\section*{Why does a local mode give $n(n+1)$ in $1/T_1$, when the Orbach process gives $n$?}

\textbf{Question.} I am trying to understand the electron spin--lattice relaxation of a hydrogen atom trapped in CaF$_2$. I picture the atom rattling in its cage at a frequency $\Omega$ far above the Larmor frequency. For two-phonon relaxation through such a local mode I have been given $1/T_1\propto e^x/(e^x-1)^2$, with $x=\hbar\Omega/k_BT$, but no derivation.

Three things puzzle me. How can a mode with a single frequency take up the small Zeeman energy? What fixes the prefactor? And since the formula reduces to $e^{-x}$ in the cold, how does it differ from an Orbach process through a level at $\hbar\Omega$? I would like to see every step, starting from a Hamiltonian, and some numbers at the end.

\section*{Answer}

The spin flips while one vibrational quantum is absorbed and another is emitted, both within the line width of the local mode. The two quanta differ by the Zeeman energy, so the mode needs a finite width. Absorption brings a factor $n$ and emission a factor $n+1$, and their product is your formula. The derivation below makes this quantitative for a spin at a cubic site.

\subsection*{1. Conventions and premises}

Frequencies are angular frequencies. The spin $\mathbf S$ is dimensionless, with $S_z=+\tfrac12$ in the state $|\uparrow\rangle$ and $-\tfrac12$ in $|\downarrow\rangle$. The Larmor frequency is $\omega_s>0$. The Bose function is
\begin{equation}
n(\omega)=\frac{1}{e^{\hbar\omega/k_BT}-1},
\label{eq:bose}
\end{equation}
and $n$ without an argument means $n(\Omega)=1/(e^x-1)$, where $x=\hbar\Omega/k_BT$. The premises are these.

\begin{enumerate}
\item \emph{Spin.} The centre is an isolated Kramers doublet with $S=\tfrac12$. Other electronic levels and nuclear spins are left out of the model.

\item \emph{Site.} The atom, of mass $M$, sits at a site of full cubic symmetry, with $x,y,z$ along the cube axes and the field $B$ along $z$. The spin Hamiltonian depends on the displacement $\mathbf Q$ of the atom and not on its velocity. It is taken to first order in $B$ and to second order in $\mathbf Q$.

\item \emph{Vibration.} The motion is harmonic. The mode is given a width by coupling each Cartesian component of $\mathbf Q$ linearly to its own continuum of harmonic oscillators, the three systems being identical and independent. The normal modes in which the atom moves then lie, by assumption, between $\Omega-w$ and $\Omega+w$, with a distribution that does not depend on temperature. We take $\omega_s<2(\Omega-w)$.

\item \emph{Weak coupling.} The vibrations stay in thermal equilibrium at the temperature $T$, and the spin populations obey rate equations with golden-rule rates. For this we require $1/T_1\ll\omega_s$ and $1/T_1\ll w$, where $1/w$ sets the correlation time of a smooth line that fills its interval.

\item \emph{Narrow mode.} The half-width obeys $w\ll\Omega$ and $\hbar w\ll k_BT$, while $\omega_s<2w$. This premise is first used in section 6.
\end{enumerate}

\subsection*{2. The coupling allowed by symmetry}

Any Hermitian operator on a doublet can be written as $h_0+\mathbf h\cdot\mathbf S$. Time reversal changes the sign of $\mathbf S$ and leaves $\mathbf Q$ alone. In zero field the Hamiltonian is invariant under time reversal, so $\mathbf h(\mathbf Q)=0$: a displacement by itself cannot act on the spin. To first order in the field, the spin-dependent part is therefore a Zeeman term with a displacement-dependent $g$ tensor,
\begin{equation}
H_Z=\mu_B\sum_{i,j}B_i\,g_{ij}(\mathbf Q)\,S_j
=\mu_BB\,\bigl(g_{zz}S_z+g_{zx}S_x+g_{zy}S_y\bigr).
\label{eq:zeeman}
\end{equation}

The field and the spin are both axial vectors, so $g_{ij}$ transforms as an ordinary tensor of second rank. Inversion leaves such a tensor unchanged and reverses $\mathbf Q$. Hence $g_{ij}(-\mathbf Q)=g_{ij}(\mathbf Q)$, and there is no term linear in the displacement.

The mirror $x\to-x$ reverses both $g_{zx}$ and $Q_x$, so $g_{zx}$ is odd in $Q_x$. The mirror $z\to-z$ shows in the same way that it is odd in $Q_z$. At second order this leaves the single product $Q_zQ_x$. The mirror that exchanges $x$ and $y$ gives $g_{zy}$ the same coefficient. With a reference length $d$ and a dimensionless constant $\eta$,
\begin{equation}
g_{zx}=\eta\,\frac{Q_zQ_x}{d^2},\qquad
g_{zy}=\eta\,\frac{Q_zQ_y}{d^2}.
\label{eq:gtensor}
\end{equation}

The component $g_{zz}$ is a constant $g>0$ plus terms quadratic in $\mathbf Q$. Those terms multiply $S_z$, have no matrix element between $|\uparrow\rangle$ and $|\downarrow\rangle$, and so do not enter the golden-rule flip rate. What remains is
\begin{equation}
H=\hbar\omega_sS_z+H_{\mathrm{vib}}+V,\qquad
V=\hbar K\,Q_z\,(Q_xS_x+Q_yS_y),
\label{eq:ham}
\end{equation}
where $H_{\mathrm{vib}}$ describes the vibrations and
\begin{equation}
\hbar\omega_s=g\mu_BB,\qquad K=\frac{\eta\,\mu_BB}{\hbar d^2}.
\label{eq:K}
\end{equation}
The state $|\uparrow\rangle$ is the upper one. Since $\langle\downarrow|S_x|\uparrow\rangle=1/2$ and $\langle\downarrow|S_y|\uparrow\rangle=i/2$, the vibrational operator that accompanies a downward flip is
\begin{equation}
F=\langle\downarrow|V|\uparrow\rangle=\frac{\hbar K}{2}\,Q_z\,(Q_x+iQ_y).
\label{eq:F}
\end{equation}
An upward flip is accompanied by $F^\dagger$.

\subsection*{3. The correlation function of the displacement}

By premise 3, each component $Q_\alpha$ is a sum over normal modes with frequencies $\omega_k$ and Bose operators $b_{\alpha k}$:
\begin{equation}
Q_\alpha=\sum_k c_k\sqrt{\frac{\hbar}{2M\omega_k}}\,
\bigl(b_{\alpha k}+b_{\alpha k}^\dagger\bigr).
\label{eq:modes}
\end{equation}
The real coefficients $c_k$ form one row of the orthogonal transformation to mass-weighted normal coordinates, so $\sum_kc_k^2=1$. Define the line shape of the local mode and its zero-point amplitude by
\begin{equation}
\rho(\omega)=\sum_kc_k^2\,\delta(\omega-\omega_k),\qquad
\int\rho(\omega)\,d\omega=1,\qquad
Q_0^2=\frac{\hbar}{2M\Omega}.
\label{eq:rho}
\end{equation}
In the continuum limit $\rho$ is a function that vanishes for $|\omega-\Omega|>w$.

In equilibrium a normal mode holds $N$ quanta with probability $(1-q)q^N$, where $q=e^{-\hbar\omega_k/k_BT}$. Summing the geometric series and using $bb^\dagger=b^\dagger b+1$ gives
\begin{equation}
\langle b^\dagger b\rangle=(1-q)\sum_{N=0}^{\infty}Nq^N=\frac{q}{1-q}=n(\omega_k),
\qquad
\langle bb^\dagger\rangle=n(\omega_k)+1.
\label{eq:averages}
\end{equation}
The averages of $bb$, of $b^\dagger b^\dagger$ and of products of operators from two different modes vanish, because the thermal state is diagonal in the occupation numbers. Under $H_{\mathrm{vib}}$ the operators evolve as $b(t)=b\,e^{-i\omega_kt}$. Inserting \eqref{eq:modes} therefore gives $\langle Q_\alpha(t)Q_\beta(0)\rangle=\delta_{\alpha\beta}\,G(t)$, with
\begin{equation}
G(t)=Q_0^2\int d\omega\,\frac{\Omega}{\omega}\,\rho(\omega)
\Bigl\{[n(\omega)+1]\,e^{-i\omega t}+n(\omega)\,e^{i\omega t}\Bigr\}.
\label{eq:G}
\end{equation}
The first term in the braces belongs to the emission of a quantum into the vibration, and the second to the absorption of one from it.

\subsection*{4. The flip rates}

Let $|i\rangle$ and $|f\rangle$ be eigenstates of $H_{\mathrm{vib}}$, with energies $E_i$ and $E_f$, and let $P_i$ be the thermal probability of $|i\rangle$. In a downward flip the vibrations gain the energy $\hbar\omega_s$, so Fermi's golden rule reads
\begin{equation}
W_\downarrow=\frac{2\pi}{\hbar^2}\sum_{i,f}P_i\,|\langle f|F|i\rangle|^2\,
\delta\!\left(\omega_s-\frac{E_f-E_i}{\hbar}\right).
\label{eq:golden}
\end{equation}
Write the delta function as $2\pi\delta(\nu)=\int dt\,e^{i\nu t}$. The factor $e^{-i(E_f-E_i)t/\hbar}$ turns $\langle i|F^\dagger|f\rangle$ into $\langle i|F^\dagger(t)|f\rangle$, and the sum over $f$ is then done by completeness:
\begin{equation}
W_\downarrow=\frac{1}{\hbar^2}\int_{-\infty}^{\infty}dt\,e^{i\omega_st}\,
\langle F^\dagger(t)F(0)\rangle .
\label{eq:time}
\end{equation}

The three components of $\mathbf Q$ are independent, so the average factorises. The component $Q_z$ contributes $G(t)$. The combination $Q_x+iQ_y$ contributes $2G(t)$, since its mixed terms vanish. Thus $\langle F^\dagger(t)F(0)\rangle=\tfrac12\hbar^2K^2G(t)^2$. For the upward flip, $F$ and $F^\dagger$ change places, which gives the same average, and $\omega_s$ changes sign. Hence
\begin{equation}
W_{\downarrow}=\frac{K^2}{2}\int_{-\infty}^{\infty}dt\,e^{i\omega_st}\,G(t)^2,
\qquad
W_{\uparrow}=\frac{K^2}{2}\int_{-\infty}^{\infty}dt\,e^{-i\omega_st}\,G(t)^2 .
\label{eq:WG}
\end{equation}

Now square \eqref{eq:G}, calling the two integration variables $\omega$ and $\omega'$. In $W_\downarrow$ the time integral produces three kinds of term.

\begin{itemize}
\item Two absorptions carry $\delta(\omega_s+\omega+\omega')$. This vanishes because all three frequencies are positive.

\item Two emissions carry $\delta(\omega_s-\omega-\omega')$. This vanishes because $\omega+\omega'\ge2(\Omega-w)>\omega_s$.

\item Absorption at $\omega$ with emission at $\omega'$ carries $2\pi\,n(\omega)[n(\omega')+1]\,\delta(\omega_s+\omega-\omega')$. This is the Raman term. It occurs twice in the square, since the absorbed quantum can come from the motion along $z$ or from the motion across $z$.
\end{itemize}

The delta function fixes $\omega'=\omega+\omega_s$, and $\omega'$ has this meaning from here on. Collecting the factors $K^2/2$, $2$ and $2\pi$, we find
\begin{equation}
W_\downarrow=2\pi K^2Q_0^4\int d\omega\,\frac{\Omega^2}{\omega\omega'}\,
\rho(\omega)\rho(\omega')\;n(\omega)\,[n(\omega')+1].
\label{eq:Wdown}
\end{equation}
In the upward flip the higher quantum is absorbed and the lower one is emitted:
\begin{equation}
W_\uparrow=2\pi K^2Q_0^4\int d\omega\,\frac{\Omega^2}{\omega\omega'}\,
\rho(\omega)\rho(\omega')\;n(\omega')\,[n(\omega)+1].
\label{eq:Wup}
\end{equation}

These integrals answer your first question. Both $\omega$ and $\omega+\omega_s$ must lie inside the line. If $\omega_s\ge2w$, the product $\rho(\omega)\rho(\omega')$ vanishes and so do both rates. A mode with one sharp frequency cannot relax the spin by this process.

\subsection*{5. From the rates to $T_1$}

Equation \eqref{eq:bose} implies $n(\omega)+1=e^{\hbar\omega/k_BT}n(\omega)$. The integrands of \eqref{eq:Wup} and \eqref{eq:Wdown} therefore have the same ratio at every $\omega$, and the rates obey detailed balance:
\begin{equation}
\frac{W_\uparrow}{W_\downarrow}=e^{-\hbar\omega_s/k_BT}.
\label{eq:balance}
\end{equation}
The populations satisfy $\dot P_\uparrow=-W_\downarrow P_\uparrow+W_\uparrow P_\downarrow$ and $P_\uparrow+P_\downarrow=1$. In terms of $\langle S_z\rangle=P_\uparrow-\tfrac12$ this is
\begin{equation}
\frac{d\langle S_z\rangle}{dt}=-\frac{\langle S_z\rangle-S_{\mathrm{eq}}}{T_1},
\qquad
\frac1{T_1}=W_\downarrow+W_\uparrow ,
\label{eq:T1def}
\end{equation}
where $S_{\mathrm{eq}}=\tfrac12(W_\uparrow-W_\downarrow)/(W_\uparrow+W_\downarrow)$. By \eqref{eq:balance} this equals $-\tfrac12\tanh(\hbar\omega_s/2k_BT)$, the thermal value. The polarisation thus recovers with a single exponential, and its rate is the sum of the two flip rates.

To add them, put $y=\hbar\omega/2k_BT$ and $y'=\hbar\omega'/2k_BT$. Then $n(\omega)=e^{-y}/(2\sinh y)$ and $n(\omega)+1=e^{y}/(2\sinh y)$, so that
\begin{equation}
n(\omega)[n(\omega')+1]+n(\omega')[n(\omega)+1]
=\frac{\cosh(y'-y)}{2\sinh y\,\sinh y'} .
\label{eq:sum}
\end{equation}
The difference $y'-y=\hbar\omega_s/2k_BT$ does not depend on $\omega$, and its hyperbolic cosine comes out of the integral:
\begin{equation}
\frac1{T_1}=4\pi K^2Q_0^4\,\cosh\!\left(\frac{\hbar\omega_s}{2k_BT}\right)
\int d\omega\,\rho(\omega)\rho(\omega')\,f(\omega)f(\omega'),
\label{eq:full}
\end{equation}
with
\begin{equation}
f(\omega)=\frac{\Omega}{2\omega\,\sinh(\hbar\omega/2k_BT)} .
\label{eq:f}
\end{equation}
Equation \eqref{eq:full} rests on premises 1 to 4 and holds for any line shape that they admit.

\subsection*{6. The narrow mode}

Under premise 5, replace both factors $f$ by their value at the centre of the line and replace the hyperbolic cosine by 1. Since $f(\Omega)^2=1/[4\sinh^2(x/2)]=n(n+1)$, the result is
\begin{equation}
\boxed{\;\frac1{T_1}=C\,n(n+1)=C\,\frac{e^x}{(e^x-1)^2}
=\frac C4\,\operatorname{csch}^2\frac x2\;}
\label{eq:result}
\end{equation}
with the temperature-independent prefactor
\begin{equation}
C=4\pi K^2Q_0^4\,J,\qquad
J=\int d\omega\,\rho(\omega)\,\rho(\omega+\omega_s).
\label{eq:C}
\end{equation}
The overlap $J$ of the line with its shifted copy has the dimension of time.

The error of this replacement can be bounded. Let $r$ be the ratio of \eqref{eq:full} to \eqref{eq:result}. It equals the hyperbolic cosine times the mean of $f(\omega)f(\omega')/f(\Omega)^2$, taken with the non-negative, normalised weight $\rho(\omega)\rho(\omega')/J$. From $e^{2y}-1\ge2y$ we have $\coth y\le1+1/y$, and so within the line
\begin{equation}
\left|\frac{d\ln f}{d\omega}\right|
=\frac1\omega+\frac{\hbar}{2k_BT}\coth\frac{\hbar\omega}{2k_BT}
\le\frac{2}{\Omega-w}+\frac{\hbar}{2k_BT}.
\label{eq:slope}
\end{equation}
Each of the two frequencies lies within $w$ of $\Omega$. The logarithm of $f(\omega)f(\omega')/f(\Omega)^2$ is therefore at most $2w$ times the right-hand side in magnitude, and the same limit applies to the logarithm of the mean. The logarithm of the hyperbolic cosine lies between zero and $\hbar\omega_s/2k_BT$, which is less than $\hbar w/k_BT$. Adding the two contributions,
\begin{equation}
|\ln r|\le\frac{4w}{\Omega-w}+\frac{2\hbar w}{k_BT}.
\label{eq:bound}
\end{equation}
Premise 5 makes both terms small. Its condition on the temperature is equivalent to $x\ll\Omega/w$, so \eqref{eq:result} covers both $\hbar w\ll k_BT\ll\hbar\Omega$ and $k_BT\gg\hbar\Omega$.

If the line is symmetric about $\Omega$, the first-order error cancels. Put $\omega=\Omega+\nu-\omega_s/2$ and $\omega'=\Omega+\nu+\omega_s/2$. The weight is then even in $\nu$, whereas the first-order change of $f(\omega)f(\omega')$ is proportional to $\nu$ and averages to zero. The hyperbolic cosine has no first-order term either. At fixed $\omega_s/w$, the difference $r-1$ is thus of second order in $w$.

\subsection*{7. The prefactor}

Inserting $K$ from \eqref{eq:K} and $Q_0$ from \eqref{eq:rho} into \eqref{eq:C} gives
\begin{equation}
C=\pi\left(\frac{\eta\,\mu_BB}{M\Omega d^2}\right)^{2}J .
\label{eq:Cexplicit}
\end{equation}
The line shape enters through $J$ and leaves the temperature factor untouched. For a definite value, take the normalised parabola
\begin{equation}
\rho(\omega)=\frac{3}{4w}\,(1-u^2),\qquad u=\frac{\omega-\Omega}{w},\qquad |u|\le1 .
\label{eq:parabola}
\end{equation}
With $s=\omega_s/w$, the line and its copy overlap for $-1\le u\le1-s$. Substitute $v=u+s/2$ and abbreviate $l_\pm=1\pm s/2$. The product $(1-u^2)[1-(u+s)^2]$ becomes $(l_-^2-v^2)(l_+^2-v^2)$, and
\begin{equation}
J=\frac{9}{16w}\int_{-l_-}^{l_-}(l_-^2-v^2)(l_+^2-v^2)\,dv
=\frac{3}{20w}\,l_-^3\,(5l_+^2-l_-^2).
\label{eq:Jstep}
\end{equation}
In terms of $s$ this is
\begin{equation}
J=\frac{3}{160\,w}\,(2-s)^3\,(s^2+6s+4),\qquad 0\le s\le2 .
\label{eq:J}
\end{equation}

For $\omega_s\ll w$ the overlap tends to $3/(5w)$. In that range $C$ grows as $B^2$ and is inversely proportional to the width. As $\omega_s$ approaches $2w$, the overlap goes to zero as $(2-s)^3$. This answers your second question: the prefactor is set by the curvature $\eta/d^2$ of the $g$ tensor, the field, the zero-point amplitude and the width of the mode.

\subsection*{8. Low and high temperature}

For large $x$, expand in powers of $e^{-x}$. Since $n=\sum_{m\ge1}e^{-mx}$ and $n(n+1)=-dn/dx$,
\begin{equation}
n(n+1)=\sum_{m=1}^{\infty}m\,e^{-mx}=e^{-x}+2e^{-2x}+\dots
\label{eq:low}
\end{equation}
In the window $\hbar w\ll k_BT\ll\hbar\Omega$ the relaxation is therefore activated, $1/T_1\simeq C\,e^{-\hbar\Omega/k_BT}$. The activation energy is that of one quantum, although two take part: one quantum must be present to be absorbed, and the other can be emitted spontaneously.

For small $x$, the expansion $4\sinh^2(x/2)=x^2+x^4/12+\dots$ gives
\begin{equation}
n(n+1)=\frac1{x^2}-\frac1{12}+O(x^2).
\label{eq:high}
\end{equation}
The leading term is a $T^2$ law,
\begin{equation}
\frac1{T_1}\simeq C\left(\frac{k_BT}{\hbar\Omega}\right)^2
=\pi K^2J\left(\frac{k_BT}{M\Omega^2}\right)^2 .
\label{eq:classical}
\end{equation}
By \eqref{eq:G}, the mean square displacement along one axis of a narrow mode is $G(0)=Q_0^2(2n+1)$, which tends to the equipartition value $k_BT/M\Omega^2$. The last bracket in \eqref{eq:classical} is this quantity. The rate goes as $T^2$ because it contains the square of a product of two displacements, each with a mean square proportional to $T$.

Between the limits, the local exponent of the temperature dependence follows from $d\ln x/d\ln T=-1$:
\begin{equation}
p=\frac{d\ln(1/T_1)}{d\ln T}=x\coth\frac x2 .
\label{eq:p}
\end{equation}
It is close to $x$ in the activated range and approaches 2 from above at high temperature.

\subsection*{9. Comparison with the Orbach process}

For the comparison take a different model, with two spin states 1 and 2 and a single excited level 3 at the energy $\hbar\Omega$ above them. Set the Zeeman splitting to zero in the Bose factors. Let each spin state be connected to level 3 by one-phonon transitions with the same temperature-independent spontaneous rate $A$. Absorption then has the rate $An$ and emission the rate $A(n+1)$:
\begin{equation}
\dot P_1=-An\,P_1+A(n+1)\,P_3,\qquad
\dot P_2=-An\,P_2+A(n+1)\,P_3 .
\label{eq:orbachrates}
\end{equation}
On subtracting, $P_3$ drops out. The difference $P_1-P_2$ decays exponentially at the rate
\begin{equation}
\left(\frac1{T_1}\right)_{\mathrm{Orbach}}=An=\frac{A}{e^x-1}.
\label{eq:orbach}
\end{equation}

The subtraction shows why the factor $n+1$ is absent. Once level 3 has been reached, the system returns to either spin state with probability $\tfrac12$, however fast the emission is. Stimulated emission shortens the stay in level 3 without changing the outcome. In the Raman process, absorption and emission belong to one transition, and $n+1$ multiplies its probability.

For large $x$ both \eqref{eq:result} and \eqref{eq:orbach} are proportional to $e^{-x}$, so the activated range does not distinguish them. For small $x$ we have $n=1/x-1/2+O(x)$, and the Orbach rate goes as $T$ where the Raman rate goes as $T^2$. The local exponent of the Orbach rate is
\begin{equation}
p_{\mathrm{Orbach}}=\frac{x}{1-e^{-x}},
\label{eq:porbach}
\end{equation}
which tends to 1. If we choose $A=C$, so that the two laws share their low-temperature asymptote, the Raman rate is larger by the factor $n+1$. It exceeds the Orbach rate by a given fraction $\epsilon$ when $n=\epsilon$, that is, at
\begin{equation}
T_\epsilon=\frac{\hbar\Omega}{k_B\ln(1+1/\epsilon)} .
\label{eq:Teps}
\end{equation}
This answers your third question: the two laws separate as the thermal occupation of the mode becomes appreciable.

\subsection*{10. Numbers for a model of H in CaF$_2$}

Take the atom, of mass $M=$ 1.008 amu, to sit at the centre of an empty cube of fluorine ions in the fluorite structure, a site of full cubic symmetry. For the reference length choose the distance to those ions in the undistorted lattice, $d=\sqrt3\,a/4$. The compiled lattice constant $a=$ 5.466~\AA{} (R{\aa}sander 2015) gives $d=$ 2.37~\AA. The field is $B=$ 0.35 T.

The remaining parameters are assumed: a mode energy $\hbar\Omega=$ 75 meV, the parabolic line \eqref{eq:parabola} with $\hbar w=$ 1 meV, a factor $g=$ 2 and a coupling constant $\eta=$ 0.1. The rates below are therefore those of the model and not measured properties of the crystal. The mode temperature $\hbar\Omega/k_B=$ 870 K is 1.71 times the compiled Debye temperature of 510 K (R{\aa}sander 2015). The mode thus lies above a Debye spectrum of the host, and the continuum of premise 3 is an assumed description of its broadening.

From \eqref{eq:rho} the zero-point amplitude is $Q_0=$ 0.166~\AA. Equation \eqref{eq:K} gives a Larmor frequency $\omega_s/2\pi=$ 9.80 GHz and a coupling strength $KQ_0^2/2\pi=$ 2.42 MHz. The ratio $s=\omega_s/w$ is 0.0405, so the Zeeman energy fits within the line, and \eqref{eq:J} gives $wJ=$ 0.5988. The prefactor \eqref{eq:C} is then $C=$ 1.14 ms$^{-1}$.

The table lists the Raman rate \eqref{eq:result}, the Orbach rate \eqref{eq:orbach} with $A=C$, and the exponent \eqref{eq:p}. Its last column is the relative amount by which the integral \eqref{eq:full}, evaluated numerically, exceeds the closed form.

\begin{center}
\begin{tabular}{cccccc}
\hline
$T$ (K) & $x$ & $Cn(n+1)$ (s$^{-1}$) & $Cn$ (s$^{-1}$) & $p$ & $r-1$ (\%)\\
\hline
80 & 10.9 & 0.0215 & 0.0215 & 10.9 & 0.21\\
120 & 7.25 & 0.810 & 0.810 & 7.26 & 0.11\\
200 & 4.35 & 15.1 & 14.9 & 4.47 & 0.056\\
300 & 2.90 & 70.3 & 66.5 & 3.24 & 0.039\\
600 & 1.45 & 457 & 350 & 2.34 & 0.029\\
\hline
\end{tabular}
\end{center}

The inequalities in the premises are met over this range. The ratio $w/\Omega$ is 0.0133, and $\hbar w/k_BT$ is 0.145 at the lowest temperature. The closed form agrees with the integral to better than one per cent in every row. The largest rate is less than a millionth of both $\omega_s$ and $w$. At the highest temperature the root-mean-square displacement along an axis, $Q_0\sqrt{2n+1}$, is 0.0892 times $d$.

At 80 K the model has $T_1=$ 46.4 s, and the Raman and Orbach laws differ by less than one part in ten thousand. By \eqref{eq:Teps} the Raman rate is one tenth above the Orbach rate at 363 K. At 600 K the relaxation time has fallen to $T_1=$ 2.19 ms and the Raman rate is 1.31 times the Orbach rate. The local exponents there are 2.34 for the Raman law and 1.89 for the Orbach law, on their way to the limits 2 and 1.

The plot below shows the Raman and Orbach rates against temperature, on a logarithmic rate axis, for $\hbar\Omega=$ 75 meV and $A=C=$ 1.14 ms$^{-1}$. In the cold both follow the activated limit $Ce^{-x}$, and at the marked temperature $T_\epsilon=$ 363 K they differ by one tenth. On further heating the Raman rate approaches the $T^2$ law $C/x^2$ from below, while the Orbach rate rises more slowly.

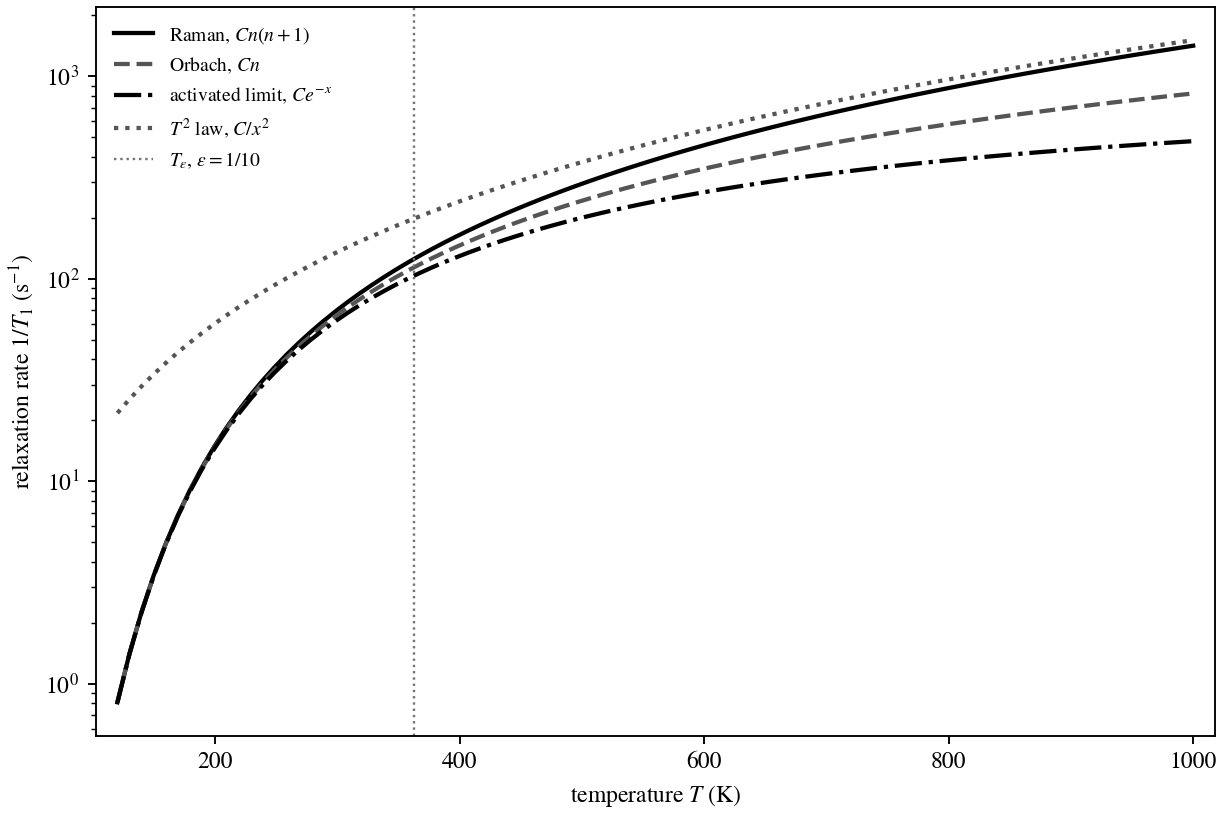

